Pressure drop of a fibrous filter in the Kuwabara cell model

A fibrous filter resists the flow of a gas because each fibre exerts a drag on the gas that passes it. The pressure drop is therefore found in two stages. The drag on one fibre, in the presence of its neighbours, is calculated from the equations of slow viscous flow. The drags of all the fibres are then added in a momentum balance on the whole filter.

1. Geometry and premises

The filter is a flat mat of face area A and thickness L. A gas of dynamic viscosity μ and density ρ crosses it in the x direction, normal to its faces, at the volumetric rate Q. The superficial velocity U = Q/A is referred to the whole face area, fibres included. The packing density α is the fraction of the volume of the mat that the fibres occupy, with 0 < α < 1. The pressure drop Δp is the upstream pressure minus the downstream pressure. The premises are the following.

(i) The fibres are rigid, stationary circular cylinders of one radius a and diameter d_f = 2a. They are parallel to the z axis, hence perpendicular to the mean flow, and are spread uniformly through the mat. The flow has no z component and does not depend on z.

(ii) The gas is a Newtonian continuum of constant μ and ρ, in steady motion without body forces, and it does not slip on the fibres. For a gas this presupposes a mean free path small compared with a, and a pressure drop small compared with the absolute pressure.

(iii) The flow is creeping: the inertial term of the momentum equation is dropped.

(iv) Each fibre is assigned a coaxial cylindrical cell of radius b, which has the same solid fraction as the mat:

α = a²/b², that is, b = a/√α.   (1)

The cross-section πb² of a cell is then the cross-section of the mat per fibre.

(v) The neighbouring fibres are represented by two conditions on the cell boundary r = b. The normal velocity there is that of a uniform stream in the x direction, and the vorticity there is zero. These two conditions are the postulates that define Kuwabara's model.

(vi) The mat is many cells thick and wide, and every fibre is given the drag calculated for one cell. The side walls exert no force on the gas, and the stream is uniform ahead of the mat and behind it.

With U as the scale of velocity and b as the scale of length, the inertial term ρ(u·∇)u has the scale ρU²/b and the viscous term μ∇²u has the scale μU/b². Their ratio is the cell Reynolds number Re_b = ρUb/μ, and premise (iii) is the limit of small Re_b. The velocity u and the pressure p then obey the Stokes equations

∇·u = 0,  ∇p = μ∇²u   (2)

in the annulus a < r < b.

We use polar coordinates r and θ centred on the fibre, with x = r cos θ, so that θ = 0 points downstream and θ increases anticlockwise. The vorticity ω is the z component of ∇×u. If V denotes the speed of the uniform stream in premise (v), the boundary conditions are

u_r = 0 and u_θ = 0 at r = a,
u_r = V cos θ and ω = 0 at r = b.   (3)

2. The velocity that drives the cell

The speed V has to be related to the flow through the filter. Since the gas is incompressible, the same volumetric rate Q crosses every plane of constant x in the mat. The average of u_x over the volume of the mat, with u set to zero inside the fibres, is therefore Q/A = U. A cell that represents the mat must have this same average.

Because ∇·u = 0, the component u_x can be written as a divergence, u_x = ∇·(xu). By the divergence theorem, its integral over the annulus is the outward flux of xu through the two bounding circles. The flux through the fibre surface vanishes because u = 0 there. On the outer circle x = b cos θ and u_r = V cos θ, so that

∫ u_x dS = b²V ∫ cos²θ dθ = πb²V,   (4)

where dS is the element of area. Here and below, integrals over θ run from 0 to 2π. Division by the area πb² of the cell shows that the average of u_x is V. Hence V = U: the velocity in the boundary condition is the superficial velocity. The average of u_x over the gas alone, which fills the fraction 1 − α of the cell, is U/(1 − α).

3. Stream function and vorticity

The continuity equation is satisfied identically by a stream function ψ, for which we take the sign convention

u_r = (1/r) ∂ψ/∂θ,  u_θ = −∂ψ/∂r.   (5)

In this convention a uniform stream of speed U has ψ = Ur sin θ. The vorticity is

ω = (1/r) ∂(r u_θ)/∂r − (1/r) ∂u_r/∂θ = −∇²ψ.   (6)

For a field without divergence, the identity ∇²u = ∇(∇·u) − ∇×(∇×u) gives ∇²u = −∇×(ω e_z), where e_z is the unit vector along the fibre. The momentum equation in (2) becomes ∇p = −μ∇×(ω e_z), with the components

∂p/∂r = −(μ/r) ∂ω/∂θ,  (1/r) ∂p/∂θ = μ ∂ω/∂r.   (7)

To eliminate the pressure, differentiate the first equation with respect to θ. Multiply the second by r and differentiate it with respect to r. The two mixed derivatives of p are equal, so that

∂(r ∂ω/∂r)/∂r + (1/r) ∂²ω/∂θ² = 0.

This is ∇²ω = 0, and by (6) the stream function is biharmonic:

∇⁴ψ = 0.   (8)

The inhomogeneous condition in (3) requires ∂ψ/∂θ = Ub cos θ on the outer circle. We therefore look for a solution proportional to sin θ; Section 5 shows that there is no other. With the scaled radius s = r/a, which runs from 1 to s_b = b/a = 1/√α, put

ψ = Ua g(s) sin θ.

Equations (5) and (6) then give

u_r = U (g/s) cos θ,  u_θ = −U g′ sin θ,  ω = −(U/a)(Dg) sin θ,   (9)

where a prime denotes d/ds and D is the operator

Dg = g″ + g′/s − g/s².

The Laplacian turns a function of s times sin θ into another function of s times sin θ, so (8) reduces to the ordinary differential equation D(Dg) = 0. On a power of s the operator gives D sᵏ = (k² − 1)sᵏ⁻². Applying it twice,

D(D sᵏ) = (k + 1)(k − 1)²(k − 3) sᵏ⁻⁴.

The roots k = −1, 1 and 3 supply the solutions 1/s, s and s³. The double root k = 1 supplies a fourth solution, s ln s, as is confirmed by D(s ln s) = 2/s and D(1/s) = 0. The equation is linear and of fourth order, so its general solution is

g = c₁/s + c₂s + c₃ s ln s + c₄s³,   (10)

with

Dg = 2c₃/s + 8c₄s.   (11)

The terms in c₁ and c₂ are a potential dipole and a uniform stream, and they carry no vorticity.

4. The four constants

By (9), the boundary conditions (3) with V = U read

g(1) = 0,  g′(1) = 0,  g(s_b)/s_b = 1,  Dg = 0 at s = s_b.

We begin with the condition of zero vorticity. Setting (11) to zero at s_b and using s_b² = 1/α gives 2c₃ + 8c₄/α = 0, or

c₄ = −αc₃/4.

The two conditions on the fibre are

c₁ + c₂ + c₄ = 0,
−c₁ + c₂ + c₃ + 3c₄ = 0.

Their sum is 2c₂ + c₃ + 4c₄ = 0. Inserting c₄ in this sum gives c₂, and the first condition then gives c₁:

c₂ = −(1 − α)c₃/2,  c₁ = −c₂ − c₄ = (2 − α)c₃/4.

The remaining condition, on the normal velocity, fixes c₃. With ln s_b = −(1/2) ln α it becomes

1 = c₁α + c₂ − (1/2)c₃ ln α + c₄/α
 = c₃ [α/2 − α²/4 − 1/2 + α/2 − (1/2) ln α − 1/4].

The bracket defines the Kuwabara hydrodynamic factor,

Ku = −(1/2) ln α − 3/4 + α − α²/4,   (12)

and c₃ = 1/Ku, provided that Ku does not vanish. To settle this, differentiate (12):

dKu/dα = −1/(2α) + 1 − α/2 = −(1 − α)²/(2α).   (13)

The derivative is negative for 0 < α < 1, and (12) gives Ku = 0 at α = 1. Thus Ku is positive throughout the range and decreases as the packing density rises.

With the constants inserted, (10) is

g = (1/Ku) [s ln s − (1 − α)s/2 + (2 − α)/(4s) − αs³/4],   (14)

and (9) gives the velocity and the vorticity:

u_r = (U/Ku) [ln s − (1 − α)/2 + (2 − α)/(4s²) − αs²/4] cos θ,   (15)

u_θ = −(U/Ku) [ln s + (1 + α)/2 − (2 − α)/(4s²) − 3αs²/4] sin θ,   (16)

ω = −[2U/(a Ku)] (1/s − αs) sin θ.   (17)

Both velocity components vanish at s = 1, and the vorticity vanishes at αs² = 1, as required.

5. Pressure and uniqueness

Inserting (17) in the first of equations (7) gives

∂p/∂r = [2μU/(a² Ku)] (1/s² − α) cos θ.

Integration with respect to r = as yields

p = p₀ − [2μU/(a Ku)] (1/s + αs) cos θ,   (18)

where p₀ could still depend on θ. The second of equations (7) requires

(1/r) ∂p/∂θ = [2μU/(a² Ku)] (1/s² + α) sin θ.

The term in cos θ in (18) already supplies this, so p₀ is a constant. The pressure is above p₀ on the upstream side of the fibre and below p₀ on the downstream side.

To see that this flow is the unique solution of (2) and (3), suppose there were two solutions, each with a single-valued pressure. Let v, q and Ω be the differences of their velocities, pressures and vorticities. By linearity ∇·v = 0 and ∇q = −μ∇×(Ω e_z). Moreover v = 0 on the fibre, while v_r = 0 and Ω = 0 on the outer circle. The product rules give

∇·(qv) = v·∇q,  ∇·(Ω e_z×v) = v·[∇×(Ω e_z)] − Ω²,

and therefore

∇·(qv + μΩ e_z×v) = −μΩ².

The vector on the left has no normal component on either circle. By the divergence theorem the integral of Ω² over the annulus is zero, so Ω = 0 everywhere. The field v is thus irrotational. Its circulation round the fibre is zero because it vanishes on the fibre, so it is the gradient of a single-valued potential. This potential is harmonic and has zero normal derivative on both circles, which makes it a constant. Hence v = 0, and the two flows coincide.

6. Drag on one fibre

The stress components of a Newtonian fluid that act on a circle of radius r are

σ_rr = −p + 2μ ∂u_r/∂r,
σ_rθ = μ [∂u_θ/∂r − u_θ/r + (1/r) ∂u_r/∂θ].

They give the force per unit area that the fluid outside the circle exerts on whatever lies inside it. It is convenient to introduce

h(s) = g′ − g/s = (1/Ku) [1 − (2 − α)/(2s²) − αs²/2],

which vanishes at s = 1. From (9), ∂u_r/∂r = (Uh/r) cos θ. From (6), the bracket in σ_rθ equals ω + 2[(1/r) ∂u_r/∂θ − u_θ/r], and by (9) the expression that is doubled here is (Uh/r) sin θ. The stresses are therefore

σ_rr = −p + (2μUh/r) cos θ,  σ_rθ = μω + (2μUh/r) sin θ.   (19)

The x component of the force per unit area is

t_x = σ_rr cos θ − σ_rθ sin θ = −p cos θ − μω sin θ + (2μUh/r) cos 2θ.

The force per unit length of fibre transmitted across the circle is F = r ∫ t_x dθ. The term in cos 2θ integrates to zero, and so does the term p₀ cos θ. The integrals of cos²θ and sin²θ are both π, so (18) and (17) give a pressure part F_p and a viscous part F_v:

F_p = −r ∫ p cos θ dθ = (2πμU/Ku)(1 + αs²),
F_v = −μr ∫ ω sin θ dθ = (2πμU/Ku)(1 − αs²).   (20)

Their sum is

F = 4πμU/Ku.   (21)

It does not depend on the radius of the circle, which expresses the balance of forces on the inertia-free gas between any two circles. Taken at s = 1, it is the drag per unit length on the fibre. There h = 0, so that the normal stress is −p and the shear stress is μω. Equation (20) shows that pressure supplies the fraction (1 + α)/2 of the drag and wall shear the fraction (1 − α)/2. The transverse force per unit area, σ_rr sin θ + σ_rθ cos θ, consists of terms in sin θ and sin θ cos θ, which integrate to zero: the fibre feels no lift.

At given μ and U, the drag per unit length depends on the fibre radius through the ratio a/b, that is, through α. Scaling the fibres and their spacing by the same factor leaves F unchanged.

7. Momentum balance on the mat

A fibre of unit length has the volume πa², and the fibres fill the fraction α of the mat. The length of fibre per unit volume of mat is therefore

ℓ = α/(πa²) = 4α/(πd_f²) = 1/(πb²).   (22)

The mat contains the total length ℓAL, and by premise (vi) the gas exerts on it the total force FℓAL. The fibres exert the opposite force on the gas.

Take as a control volume the gas between a plane ahead of the mat and a plane behind it. On both planes the stream is uniform with speed U, so the momentum fluxes are equal and there are no viscous stresses. The side walls contribute no force. The net pressure force must then balance the force of the fibres:

A Δp = FℓAL.

With (21) and (22),

Δp = (4πμU/Ku) · [4α/(πd_f²)] · L,

or

Δp = 16μUαL/(d_f² Ku),  Ku = −(1/2) ln α − 3/4 + α − α²/4.   (23)

This is the Kuwabara pressure drop. It holds under premises (i) to (vi): equal, parallel, uniformly spread fibres across the stream, creeping incompressible flow without slip, cells with zero vorticity on the boundary, and a mat many cells thick.

The same result can be read from the pressure on the cell boundary. At s = s_b the viscous part in (20) vanishes, so the whole force is passed into the cell by pressure. There 1/s + αs = 2√α = 2a/b, and (18) becomes

p = p₀ − [4μU/(b Ku)] cos θ = p₀ − Gx,  G = 4μU/(b² Ku),   (24)

where x = b cos θ has been used. The pressure on the boundary is thus that of a field falling linearly in the direction of flow, with a gradient of magnitude G. Since 1/b² = 4α/d_f², this gradient equals Δp/L from (23). The pressure field of the single cell and the momentum balance on the mat agree.

8. Consequences

Equation (23) has the form of Darcy's law, U = KΔp/(μL), with the permeability

K = d_f² Ku/(16α).   (25)

The permeability is fixed by the geometry of the mat. The pressure drop is proportional to the viscosity, the superficial velocity and the thickness, and it does not contain the density of the gas. At fixed α and L it varies as 1/d_f². Halving the fibre diameter leaves the drag per unit length unchanged and puts four times the length of fibre in the same volume.

The dependence on packing density at fixed d_f and L follows from (13):

∂ ln Δp/∂ ln α = 1 + (1 − α)²/(2Ku).   (26)

The first term counts the added fibres. The second is positive and describes the greater drag on each fibre as its cell shrinks, so Δp rises faster than in proportion to α. If a given mat is compressed uniformly, the product αL stays constant, and (23) shows that Δp then varies as 1/Ku.

9. Illustration: a coarse prefilter in a make-up air handler

A make-up air handler draws Q = 10 m³/s of outside air through a bank of pocket prefilters. The medium is treated as a model mat that obeys premises (i) to (vi). Its assumed parameters are a total area A = 100 m², a fibre diameter d_f = 20 μm, a packing density α = 0.05 and a thickness L = 5 mm. The flow is taken to be spread evenly over this area and to cross the medium normally. The air is a model gas with an assumed viscosity μ = 1.8 × 10⁻⁵ Pa s, density ρ = 1.2 kg/m³, mean free path λ = 70 nm and absolute pressure 100 kPa. The results are those of this model.

The superficial velocity is U = Q/A = 0.100 m/s. Equations (1) and (12) give the cell radius b = 44.7 μm and the hydrodynamic factor Ku = 0.797. By (21), the drag per unit length of fibre is

F = 4πμU/Ku = 2.84 × 10⁻⁵ N/m,

of which pressure supplies the fraction 0.525 and wall shear the rest. By (22), each cubic metre of medium contains 1.59 × 10⁸ m of fibre. The product Fℓ is the pressure gradient, G = 4.52 kPa/m, and the pressure drop across the medium is

Δp = 16μUαL/(d_f² Ku) = 22.6 Pa.

The corresponding permeability (25) is K = 3.99 × 10⁻¹⁰ m². The power needed to drive the air through the medium is QΔp = 226 W.

These values can be set against the premises. The cell Reynolds number is Re_b = 0.30. By (24), the inertial scale ρU²/b stands to the calculated pressure gradient G in the ratio Ku Re_b/4 = 0.059, which is less than a tenth. The ratio λ/a = 0.0070 is less than a hundredth, the pressure drop is the fraction 2.3 × 10⁻⁴ of the absolute pressure, and the mat is 112 cell radii thick.

If the same medium is compressed uniformly to half its thickness, its packing density doubles to 0.10 and Ku falls to 0.499. The length of fibre and the superficial velocity are unchanged, but the drag per unit length grows by the factor 1.60, and the pressure drop rises to 36.1 Pa.

Compared with compressing the mat at fixed αL, adding fibres at the fixed thickness L = 5 mm raises the pressure drop much more steeply, as the plot of (23) against α shows for d_f = 20 μm and U = 0.100 m/s. The curves cross at the prefilter medium, α = 0.05, where the straight line proportional to α shows what the added fibres would give if the drag on each stayed the same. At α = 0.10 that line reaches 45.2 Pa, and the greater drag per fibre, which alone accounts for the rise under compression, brings the mat of fixed thickness to 72.2 Pa.

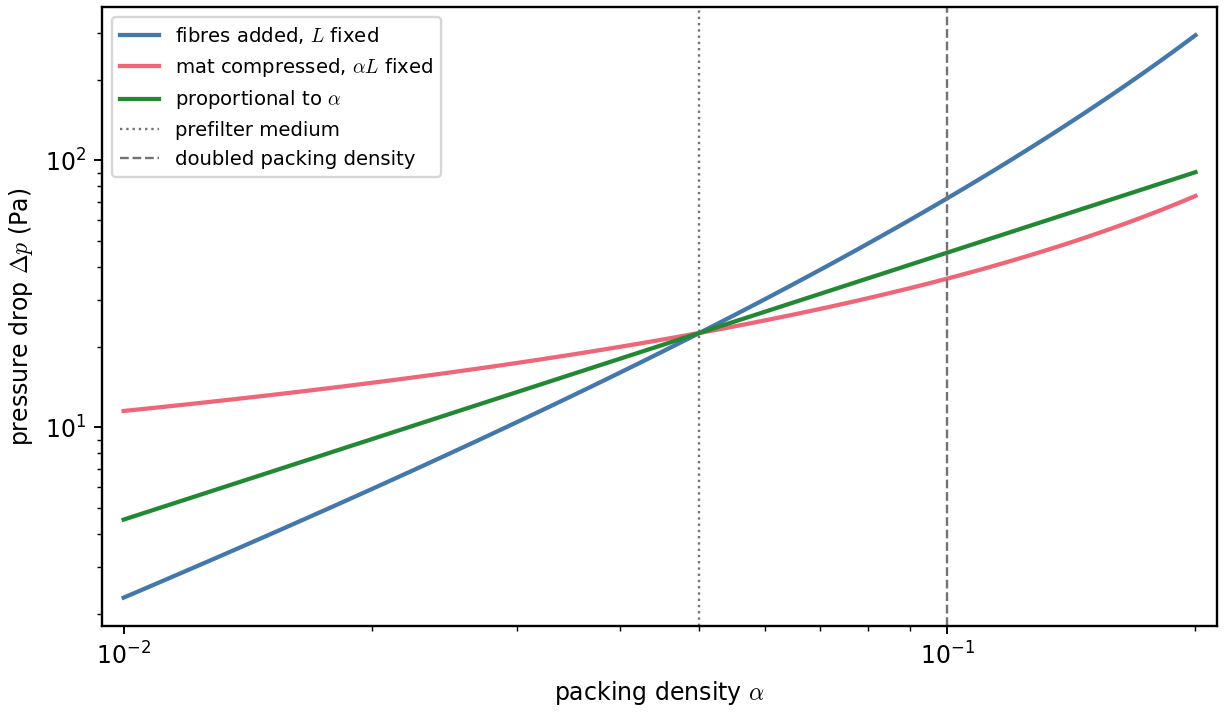

